INVERSE PROBLEM: BARRIER, PERMITTIVITY AND MASS FROM AN IMAGE-ROUNDED TUNNEL BARRIER

Problem

A model Al/SiO₂ gate stack is read at two oxide fields. The readings are made up for this exercise and rounded as data are.

- F₁ = 0.05 V/nm: photoinjection threshold U₁ = 3.02 eV
- F₂ = 0.8 V/nm (8 MV/cm): photoinjection threshold U₂ = 2.47 eV
- F₂ again: tunnelling exponent G = −ln D = 29.2, with D the transmission probability at the Al Fermi level

Standard errors, taken as independent: σ_U = 0.01 eV for each threshold, σ_G = 0.2 for G. The fields are taken as error-free.

Find the barrier φ without image term, the oxide permittivity ε during electron transit (the optical one in this model), and the tunnelling mass m.

Premises and conventions

- q > 0 is the elementary charge. Energies are counted from the Al Fermi level; in SI formulas they are in joules.
- Al is a perfect conductor at x = 0. The oxide field F is uniform, and the oxide extends past the outer turning point. Images in the second electrode are left out.
- m is constant in the barrier, and D = exp(−G) in the WKB approximation.
- The threshold U equals the barrier top. Photoinjected and tunnelling electrons see the same ε.

Step 1: barrier top

V(x) = φ − qFx − q²/(16πεx)

dV/dx = 0 at x = √(q/(16πεF)). There

U = φ − Δ, Δ = √(q³F/(4πε)).

Define f = (Δ/φ)² = q³F/(4πεφ²). A barrier above the Fermi level needs f < 1.

Step 2: exponent

G = (2√2/ħ) ∫ √(mV) dx between the zeros of V. With u = qFx/φ:

G = (B/F) v(f), B = 4√2 √m φ^(3/2)/(3ħq)
v(f) = (3/2) ∫ √(1 − u − f/(4u)) du, limits u = (1 ± √(1−f))/2.

Put u = (1 + √(1−f) cos θ)/2:

v(f) = (3√2/8)(1−f) ∫₀^π sin²θ / √(1 + √(1−f) cos θ) dθ.

Two ends follow:
- f → 0: v → (3/2) ∫₀¹ √(1−u) du = 1.
- f → 1: v/(1−f) → (3√2/8)(π/2) = 3√2π/16.

The form 1 − f + c f ln f equals 1 at f = 0 and 0 at f = 1. Its slope at f = 1 is −1 + c. Matching the slope gives c = 1 − 3√2π/16 = 0.1670, which is rounded to 1/6:

v(f) ≈ 1 − f + (f/6) ln f.

Step 3: inversion

Let s = √(F₁/F₂), and let Δ and f now belong to F₂. The lowering at F₁ is sΔ, so U₁ − U₂ = (1−s)Δ. Hence

Δ = (U₁ − U₂)/(1−s) = 0.733 eV
φ = U₂ + Δ = (U₁ − sU₂)/(1−s) = 3.203 eV
ε/ε₀ = q³F₂/(4πε₀Δ²) = 2.14
f = (Δ/φ)² = 0.0524
v(f) = 0.9218

Solving G = Bv/F₂ for the mass:

m = 9ħ²q²F₂²G²/(32 φ³v²) = 0.419 mₑ, with mₑ the free-electron mass.

The barrier energy V(x) is plotted against the distance x from the Al at both fields, with the inferred φ = 3.203 eV and ε/ε₀ = 2.14 held fixed. At F₂ the image term rounds the triangular barrier, lowers its top to U₂ and brings the turning points at the Fermi level closer together. At F₁ the top is higher and lies farther from the Al.

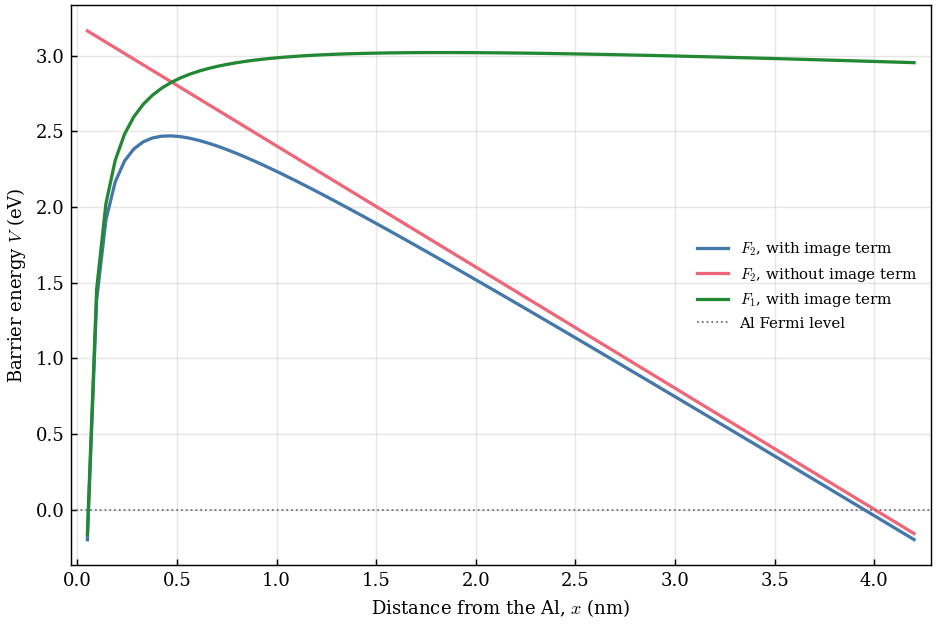

Step 4: errors

To first order in the errors:

σ_φ = σ_U √(1+s²)/(1−s) = 0.014 eV
σ_ε/ε = (2√2/Δ) σ_U/(1−s), so σ_ε/ε₀ = 0.11

For the mass, let g = d ln v/d ln f = f(ln f − 5)/(6v) = −0.0753. Since f = (Δ/φ)²,

d ln m = (2/G) dG − (3−4g) dφ/φ − 4g dΔ/Δ.

φ and Δ share the readings U₁ and U₂, so their errors are correlated. Go back to the readings, with p = (3−4g)/φ and r = 4g/Δ:

∂ln m/∂U₁ = −(p+r)/(1−s) = −0.826 per eV
∂ln m/∂U₂ = (sp+r)/(1−s) = −0.204 per eV

(σ_m/m)² = (2σ_G/G)² + σ_U² [(∂ln m/∂U₁)² + (∂ln m/∂U₂)²]

This gives σ_m/m = 1.6 percent. The exponent reading contributes more to it than the two thresholds together.

Replacing the approximate v by its integral raises m by 0.37 percent, less than σ_m.

Result

φ = 3.203 ± 0.014 eV
ε/ε₀ = 2.14 ± 0.11
m/mₑ = 0.419 ± 0.007

Consequence: setting v = 1 at the same φ and G multiplies the inferred mass by v², giving 0.356 mₑ. That is 15 percent too low within this model, a shift larger than σ_m.